# The weakest-link median lifetime of lognormal segments

## Premises and conventions

A model signal network consists of $N$ segments of Co-capped Cu line, each held at constant current and temperature. Segment $i$ has an electromigration lifetime $T_i$, which is a random variable. Three premises fix the statistics of the network.

1. **Weakest link.** The network fails when its first segment fails, at the time $T_{\min}=\min(T_1,\dots,T_N)$. The segments are in series in this logical sense, whatever their electrical connection.
2. **Independence.** The lifetimes $T_1,\dots,T_N$ are statistically independent.
3. **Identical lognormal segments.** Each $\ln(T_i/t_{50})$ is normally distributed with mean zero and standard deviation $s>0$. Thus $t_{50}$ is the median lifetime of one segment, and the width $s$ refers to natural logarithms.

The metal, the cap and the operating conditions enter through $t_{50}$ and $s$. For numerical work we assume $t_{50}$ = 100 years and $s$ = 0.5. Both are model parameters, so the lifetimes computed below are those of the model and not measured properties of Cu lines.

Write the standard normal density, its distribution function and its upper tail as

$$
\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\int_{-\infty}^{z}\varphi(x)\,dx,\qquad Q(z)=1-\Phi(z)=\Phi(-z).
$$

The inverse function of $\Phi$ is $\Phi^{-1}$, and angle brackets denote averages. Time is measured by the reduced variable

$$
z=\frac{1}{s}\ln\frac{t}{t_{50}},\qquad t=t_{50}\,e^{sz}. \tag{1}
$$

The reduced lifetimes $Z_i=s^{-1}\ln(T_i/t_{50})$ are independent standard normal variables. One segment has failed by the time $t$ with probability $\Phi(z)$ and survives with probability $Q(z)$. Because $t$ increases with $z$, the smallest $T_i$ belongs to the smallest $Z_i$, called $Z_{\min}$, and Eq. (1) maps the median of $Z_{\min}$ onto the median of $T_{\min}$. We call this system median $\tau_N$.

## The smallest network: two segments

### Distribution and median

Two is the smallest number of segments for which the weakest link is a matter of chance. The pair survives if both members survive, and independence makes the probability of this event $Q(z)^2$. The failure probability of the pair and its density in $z$ are therefore

$$
F_2(z)=1-Q(z)^2=2\Phi(z)-\Phi(z)^2,\qquad f_2(z)=\frac{dF_2}{dz}=2\varphi(z)\,Q(z). \tag{2}
$$

In $F_2$ the term $2\Phi$ adds the failure probabilities of the two segments, and $\Phi^2$ removes the double counting of cases in which both have failed. At $t=t_{50}$ we have $\Phi=1/2$ and $F_2=3/4$. The median of one segment is thus the upper quartile of the pair.

The median of the pair follows from $F_2=1/2$, that is, from $Q(z)=2^{-1/2}$. Each segment has then failed with probability $1-2^{-1/2}$, which equals 0.293. Solving for $z$ and using Eq. (1) gives

$$
\tau_2=t_{50}\exp\!\left[s\,\Phi^{-1}\!\left(1-2^{-1/2}\right)\right]=t_{50}\,e^{-sa_2}, \tag{3}
$$

with $a_2$ = 0.545. The second segment lowers the median of the log-lifetime by $a_2$ standard deviations, whatever the values of $t_{50}$ and $s$. With the assumed parameters the median is multiplied by 0.761 and becomes 76.1 years.

### Mean and spread

The moments of the pair follow from a rotation of the two variables,

$$
U=\frac{Z_1+Z_2}{\sqrt2},\qquad V=\frac{Z_1-Z_2}{\sqrt2}.
$$

The joint density of $Z_1$ and $Z_2$ depends on $Z_1^2+Z_2^2=U^2+V^2$, so $U$ and $V$ are again independent standard normal variables. The smaller of two numbers is their average minus half their distance, which gives

$$
Z_{\min}=\frac{U-|V|}{\sqrt2}. \tag{4}
$$

The term in $U$ has mean zero. The downward shift comes from the mismatch $|V|$ between the segments, whose mean is $2\int_0^\infty v\,\varphi(v)\,dv=\sqrt{2/\pi}$. Squaring Eq. (4) and using $\langle U^2\rangle=\langle V^2\rangle=1$ and $\langle U|V|\rangle=0$ gives $\langle Z_{\min}^2\rangle=1$. Hence

$$
\langle Z_{\min}\rangle=-\frac{1}{\sqrt\pi},\qquad \operatorname{Var}Z_{\min}=1-\frac1\pi. \tag{5}
$$

The standard deviation of the log-lifetime of the pair is $s\sqrt{1-1/\pi}$, or 0.826 times that of one segment. The mean of $Z_{\min}$ lies 0.564 below zero, whereas its median lies 0.545 below zero. Mean and median coincide for a normal variable, so $Z_{\min}$ is not normal. The lifetime of the pair is therefore not lognormal, although that of each member is.

The mean lifetime also factorises by Eq. (4). Completing the square in each Gaussian integral gives $\langle e^{sU/\sqrt2}\rangle=e^{s^2/4}$ and $\langle e^{-s|V|/\sqrt2}\rangle=2e^{s^2/4}Q(s/\sqrt2)$, and so

$$
\langle T_{\min}\rangle=2\,t_{50}\,e^{s^2/2}\,Q\!\left(\frac{s}{\sqrt2}\right). \tag{6}
$$

This is 82.0 years in the model. One segment has the mean lifetime $t_{50}e^{s^2/2}$, or 113 years. As $s\to0$, both Eq. (3) and Eq. (6) tend to $t_{50}$: the loss of lifetime is caused by the scatter between segments.

## Any number of segments

The step that led to Eq. (2) carries over to $N$ independent segments, all of which must survive:

$$
F_N(z)=1-Q(z)^N,\qquad f_N(z)=N\varphi(z)\,Q(z)^{N-1}. \tag{7}
$$

The network reaches a failure probability $p$ when $Q(z)=(1-p)^{1/N}$, which happens at the time

$$
\tau_N(p)=t_{50}\exp\!\left[s\,\Phi^{-1}\!\left(1-(1-p)^{1/N}\right)\right]. \tag{8}
$$

Setting $p=1/2$ gives the system median,

$$
\boxed{\;\tau_N=t_{50}\exp\!\left[s\,\Phi^{-1}\!\left(1-2^{-1/N}\right)\right]\;} \tag{9}
$$

Under premises 1 to 3 this holds for every $N\ge1$ and every $s>0$. For $N=1$ it returns $t_{50}$, since $\Phi^{-1}(1/2)=0$, and for $N=2$ it is Eq. (3).

As for the pair, write $\tau_N=t_{50}e^{-sa_N}$. The shift $a_N$ is defined by

$$
Q(a_N)=q_N,\qquad q_N=1-2^{-1/N}, \tag{10}
$$

where $q_N$ is the failure probability of one segment at the system median. It decreases to zero as $N$ grows, so $a_N$ increases without bound. Expanding $2^{-1/N}=e^{-(\ln2)/N}$ shows that $Nq_N\to\ln2$. The median of a large network is thus the time at which the expected number of segments with expired lifetimes is $\ln2$.

## The limit of many segments

### Leading order and first correction

To solve Eq. (10) for large $N$ we need the Gaussian tail. The derivative of $-\varphi(x)/x$ is $\varphi(x)(1+x^{-2})$, so for $a>0$

$$
\frac{\varphi(a)}{a}=\int_a^\infty\varphi(x)\left(1+\frac1{x^2}\right)dx .
$$

Inside the range of integration the bracket lies between $1$ and $1+a^{-2}$. It follows that

$$
Q(a)=\theta(a)\,\frac{\varphi(a)}{a},\qquad \frac{a^2}{1+a^2}<\theta(a)<1, \tag{11}
$$

and $\theta\to1$ as $a\to\infty$. Insert this into Eq. (10), take logarithms and define $b_N=\sqrt{2\ln N}$. For $N\ge2$ the result is

$$
a_N^2=b_N^2-\ln\!\left[2\pi a_N^2\,(Nq_N)^2\right]+2\ln\theta(a_N). \tag{12}
$$

Now divide by $a_N^2$ and let $N\to\infty$. The product $Nq_N$ tends to a constant, $\ln\theta$ tends to zero, and so does $(\ln a_N^2)/a_N^2$. Therefore $a_N/b_N\to1$. To leading order in the exponent the system median is

$$
\tau_N^{\mathrm{lead}}=t_{50}\exp\!\left[-s\sqrt{2\ln N}\right]. \tag{13}
$$

For the next order, replace $a_N^2$ by $b_N^2$ and $Nq_N$ by $\ln2$ inside the logarithm of Eq. (12). Both replacements change the right side by amounts that vanish in the limit, so $a_N^2=b_N^2-D_N+o(1)$, with $D_N$ given below. Expanding the square root, and noting that $D_N^2/b_N^2\to0$, gives $a_N=\tilde a_N+o(1/b_N)$, where

$$
\tilde a_N=b_N-\frac{D_N}{2b_N},\qquad D_N=\ln\!\left[4\pi(\ln2)^2\ln N\right]. \tag{14}
$$

The ratio of the median to its leading form is $\tau_N/\tau_N^{\mathrm{lead}}=e^{s(b_N-a_N)}$. At fixed $s$ this ratio tends to one, and by Eq. (14) its logarithm vanishes as $(\ln\ln N)/\sqrt{\ln N}$.

### The leading form is a lower bound

The sign of the error in Eq. (13) can be fixed for every $N\ge2$. Shifting the variable of integration in the tail gives

$$
Q(b_N)=e^{-b_N^2/2}\int_0^\infty\varphi(y)\,e^{-b_Ny}\,dy<\frac12\,e^{-b_N^2/2}=\frac1{2N}.
$$

The function $1-2^{-x}$ is strictly concave and takes the values $0$ and $1/2$ at $x=0$ and $x=1$. Between these points it lies above the chord $x/2$, and with $x=1/N$ this means $q_N>1/(2N)$. Thus $Q(b_N)<Q(a_N)$. Since $Q$ decreases,

$$
a_N<b_N,\qquad \tau_N^{\mathrm{lead}}<\tau_N\qquad(N\ge2). \tag{15}
$$

## From the pair to the signal network

The table compares the shift $a_N$ from Eq. (10) with its two asymptotic forms. The three shifts depend on $N$ alone. The two lifetimes, from Eqs. (9) and (13), use the assumed $t_{50}$ and $s$.

| $N$ | $a_N$ | $b_N$ | $\tilde a_N$ | $\tau_N$ (years) | $\tau_N^{\mathrm{lead}}$ (years) |
|---|---|---|---|---|---|
| 2 | 0.545 | 1.177 | 0.570 | 76.1 | 55.5 |
| 10 | 1.499 | 2.146 | 1.533 | 47.3 | 34.2 |
| 100 | 2.462 | 3.035 | 2.487 | 29.2 | 21.9 |
| 10000 | 3.811 | 4.292 | 3.824 | 14.9 | 11.7 |
| 1000000 | 4.827 | 5.257 | 4.836 | 8.95 | 7.22 |

For the pair, $b_2$ is more than twice $a_2$, and the leading form underestimates the median by 27 %. In every row $\tilde a_N$ lies closer to $a_N$ than $b_N$ does.

The number of segments $N$ runs along the logarithmic axis of the figure, which shows the system median and its two asymptotic forms at fixed $t_{50}$ = 100 years and $s$ = 0.5. The exact median falls from 76.1 years for the pair to 8.95 years at $N$ = 1000000, and each further decade in $N$ costs less lifetime than the one before. The leading form stays below it throughout, as Eq. (15) requires, whereas the corrected shift of Eq. (14) follows it closely even for small $N$.

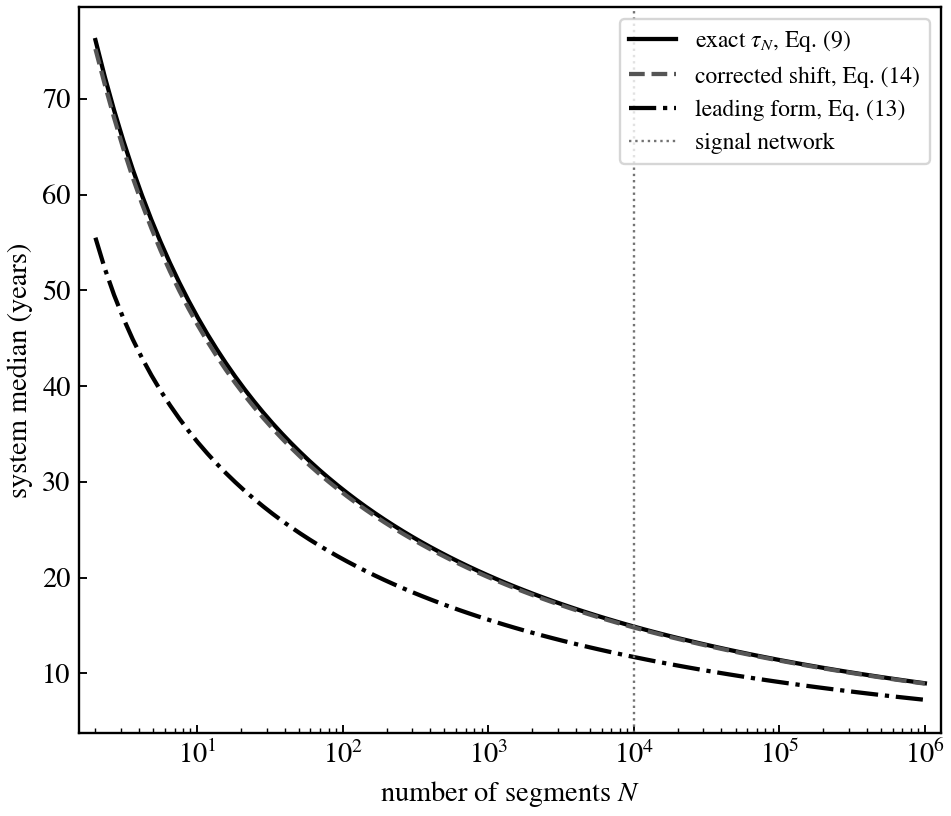

### Median of the network

Take a signal network with $N$ = 10000 segments. At its median each segment has failed with probability $q_N$ = 6.93 × 10⁻⁵, a point 3.81 standard deviations below the centre of the segment distribution. Equation (9) rests on the lognormal form of premise 3 at this point of the tail. The system median is 14.9 years, or 0.149 of the segment median.

The leading form gives 11.7 years. Its exponent is too large in magnitude by 13 %, and the lifetime is too short by 21 %. According to Eq. (7), the network has failed by that time with probability 0.0848, instead of $1/2$. The corrected shift of Eq. (14) gives 14.8 years, which differs from Eq. (9) by 0.66 %.

### Narrowing of the distribution

The narrowing found for the pair in Eq. (5) continues in the network. A measure of the spread is the ratio of the upper to the lower quartile, $\tau_N(3/4)/\tau_N(1/4)$, from Eq. (8). It is 1.96 for one segment, 1.74 for the pair and 1.21 for the network.

A network of $2N$ segments is itself a pair whose members are networks of $N$ segments. Its median is the time at which each member has failed with probability $1-2^{-1/2}$, as in Eq. (3). For the narrower distribution of the network, this time lies closer to the median of a member. Doubling one segment multiplies the median by 0.761, whereas doubling the network of 10000 segments multiplies it by 0.919. The pair factor therefore cannot be applied once for each doubling. That procedure would give $t_{50}\exp(-sa_2\log_2N)$, or 2.68 years, against the 14.9 years of Eq. (9).

### Requirements on a segment

Since $\ln(\tau_N/t_{50})=-sa_N$, reducing the width by $\Delta s$ at fixed $t_{50}$ multiplies the system median by $e^{a_N\Delta s}$. A reduction $\Delta s=(\ln2)/a_N$ has the same effect as doubling $t_{50}$. For the network this reduction is 0.182. For the pair it would be 1.27, which exceeds the assumed width itself, so no narrowing of the segment distribution can double the median of the model pair.

Finally, let the network be required to reach 10 years with a failure probability of at most $p$ = 0.001. By Eq. (8), the failure probability of one segment must then not exceed 1.00 × 10⁻⁷, which lies 5.20 standard deviations below the centre. With the assumed parameters the network reaches this limit after 7.43 years, so it misses the requirement although its median exceeds 10 years. At the assumed width, the requirement is met by a segment median of at least 135 years.